# A hot wire above a heat sink, solved with two logarithms

A tungsten heater wire lies in alumina, parallel to a flat heat sink. How much does the wire warm up for each watt per metre it releases? Two basis functions give the answer in closed form. At each **Predict**, stop and commit to an answer before reading on.

## The model and its conventions

The alumina fills the half-space $y>0$, and the sink holds the plane $y=0$ at temperature $T_0$. The wire runs along $z$, with its axis at $x=0$, $y=d$ and radius $a<d$. The premises are:

- steady heat flow that doesn't vary along $z$;
- a uniform, isotropic conductivity $k$ and no heat source within the alumina;
- a wire surface at one temperature $T_w$, with no temperature jump at the wire or at the sink;
- a temperature that tends to $T_0$ far from the wire.

Write $\theta=T-T_0$. In the alumina, $\theta$ obeys Laplace's equation in $x$ and $y$. Let $q'$ be the heat released per unit length of wire. The resistance for unit length is

$$R'=\frac{T_w-T_0}{q'},$$

with unit K m/W. The shape factor per unit length is $S'=1/(kR')$, a pure number.

For the worked case take a length $\ell$ = 100 nm and set $a=4\ell$, $d=5\ell$. The wire then has radius 400 nm and its axis lies 500 nm above the sink. The conductivity is an assumed 20 W/(m K), so the temperatures below belong to this model. The wire releases 100 W/m.

## Step 1: choose the basis

A line source at $(0,c)$ contributes $\ln(r_1/\ell)$, where $r_1^2=x^2+(y-c)^2$. This function solves Laplace's equation away from the source.

**Predict.** Can this one function, with a nonzero coefficient, keep the sink at $\theta=0$?

No. On the plane $r_1=\sqrt{x^2+c^2}$, which varies with $x$. Add a second function, centred at the mirror point $(0,-c)$:

$$\theta=A\ln\frac{r_1}{\ell}+B\ln\frac{r_2}{\ell},\qquad r_2^2=x^2+(y+c)^2.$$

On the plane $r_1=r_2$, so $\theta=0$ for every $x$ requires $A=-B$. Hence

$$\theta=B\ln\frac{r_2}{r_1}.$$

## Step 2: place the source

**Predict.** Does the source belong on the wire's axis, at $c=5\ell$?

Test the lowest and highest points of the wire surface, $y=\ell$ and $y=9\ell$. They must have equal temperatures. With $s=c/\ell$ between 1 and 9,

$$\frac{s+1}{s-1}=\frac{9+s}{9-s}\quad\Rightarrow\quad s^2=9,\qquad c=3\ell.$$

The source sits below the axis, nearer to the sink.

Two points don't make a circle, so check the rest. On the wire surface $x=4\ell\cos t$ and $y=\ell(5+4\sin t)$, which gives

$$r_1^2=\ell^2(20+16\sin t),\qquad r_2^2=\ell^2(80+64\sin t)=4r_1^2.$$

Thus $r_2/r_1=2$ all around the wire, and $T_w-T_0=B\ln 2$.

Both singular points lie outside the alumina: one is inside the wire, the other is beyond the sink plane. The function also tends to zero far away. The difference between two solutions with the same boundary temperatures would vanish on every boundary and at infinity, so by the maximum principle it vanishes everywhere. The two-function solution is therefore the exact solution of the model.

## Step 3: find the heat

**Predict.** Will the heat released for a given $B$ depend on $c$?

The heat flux into the sink is $k\,\partial\theta/\partial y$ at $y=0$. Its integral over the plane, per unit length of wire, is

$$q'=kB\int_{-\infty}^{\infty}\frac{2c}{x^2+c^2}\,dx=2\pi kB.$$

The distance $c$ drops out. No heat escapes through a distant half-circle: the gradient there falls as the inverse square of its radius, while its length grows in proportion to the radius. The heat entering the sink thus equals the heat leaving the wire.

Divide the temperature rise by the heat:

$$R'=\frac{\ln 2}{2\pi k},\qquad S'=\frac{2\pi}{\ln 2}.$$

In numbers, $R'$ = 0.00552 K m/W and $S'$ = 9.06. At 100 W/m the wire is 0.552 K warmer than the sink.

## Step 4: compare with the general statement

Now let $a$ and $d$ be any lengths with $d>a$.

**Predict.** The worked case has lengths 3, 4 and 5. What is $c$ in general?

Choose $c=\sqrt{d^2-a^2}$. On the wire surface put $x=a\cos t$, $y=d+a\sin t$, and use $a^2=(d-c)(d+c)$:

$$r_1^2=2(d-c)(d+a\sin t),\qquad r_2^2=2(d+c)(d+a\sin t).$$

The ratio is again constant around the wire:

$$\lambda=\frac{r_2}{r_1}=\sqrt{\frac{d+c}{d-c}}=\frac{d+c}{a}=\frac da+\sqrt{\frac{d^2}{a^2}-1}.$$

The logarithm of the last expression is $\operatorname{arccosh}(d/a)$. With $q'=2\pi kB$ this gives

$$\boxed{R'=\frac{\operatorname{arccosh}(d/a)}{2\pi k},\qquad S'=\frac{2\pi}{\operatorname{arccosh}(d/a)}}$$

For $d/a=5/4$ the formula yields $\lambda=(5+3)/4=2$, in agreement with the worked case.

## Step 5: bury the wire deeply

Set $u=d/a$. For $u\gg1$ the square root in $\lambda=u+\sqrt{u^2-1}$ approaches $u$, so $\lambda/(2u)\to1$ and

$$R'\to\frac{\ln(2d/a)}{2\pi k}.$$

**Predict.** At finite depth, does this logarithm give too much resistance or too little?

Too much, because $\sqrt{u^2-1}<u$ makes $\lambda<2u$. To find the size of the excess, write

$$\ln(2u)-\operatorname{arccosh}u=-\ln\frac{1+\sqrt{1-u^{-2}}}{2}.$$

Expanding for small $1/u$ gives the leading term $1/(4u^2)$.

The ratio $d/a$ runs along the horizontal axis of the plot, and the scaled resistance $2\pi kR'$, which needs no value for $k$, is drawn from the exact formula and from the deep-wire logarithm. The logarithm lies above the exact curve throughout, and the two draw together as the wire is buried deeper. At the vertical line, which marks the worked wire with $d/a=5/4$, they are still clearly apart.

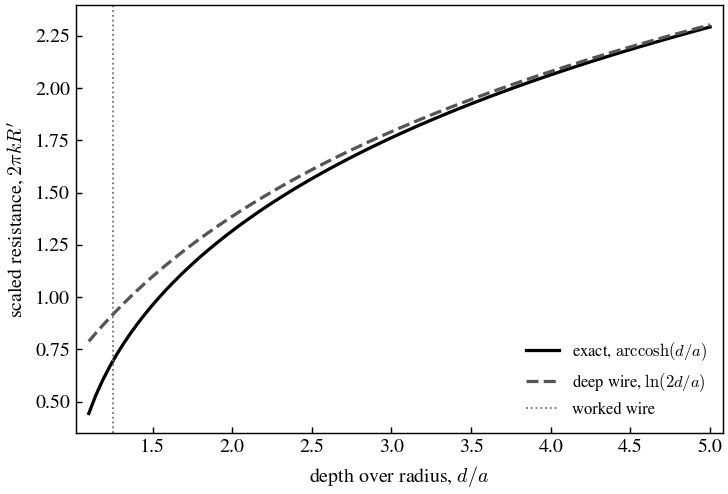

The table compares $2\pi kR'$ from the two formulas at three depths.

| $\lambda$ | $d/a$ | $\operatorname{arccosh}(d/a)$ | $\ln(2d/a)$ | excess in % |
|---|---|---|---|---|
| 2 | 5/4 | 0.693 | 0.916 | 32.2 |
| 4 | 17/8 | 1.39 | 1.45 | 4.37 |
| 8 | 65/16 | 2.08 | 2.09 | 0.746 |

The relative excess shrinks from each row to the next. For the worked wire, the deep-wire formula would give a temperature rise of 0.729 K instead of 0.552 K.

## Try it yourself

**1.** Double both $a$ and $d$ at fixed $q'$ and $k$. What happens to the temperature rise?

*Answer.* Nothing changes, since $R'$ depends on the lengths through $d/a$.

**2.** Keep the wire's radius at $4\ell$. How deep must its axis lie to double $R'$?

*Answer.* Doubling $\ln\lambda$ changes $\lambda$ from 2 to 4. Since $1/\lambda=u-\sqrt{u^2-1}$,

$$\frac da=\frac12\left(\lambda+\frac1\lambda\right)=\frac{17}{8}.$$

The axis must lie at $d=17\ell/2$, or 850 nm above the sink. The temperature rise at the same heat release is then 1.10 K.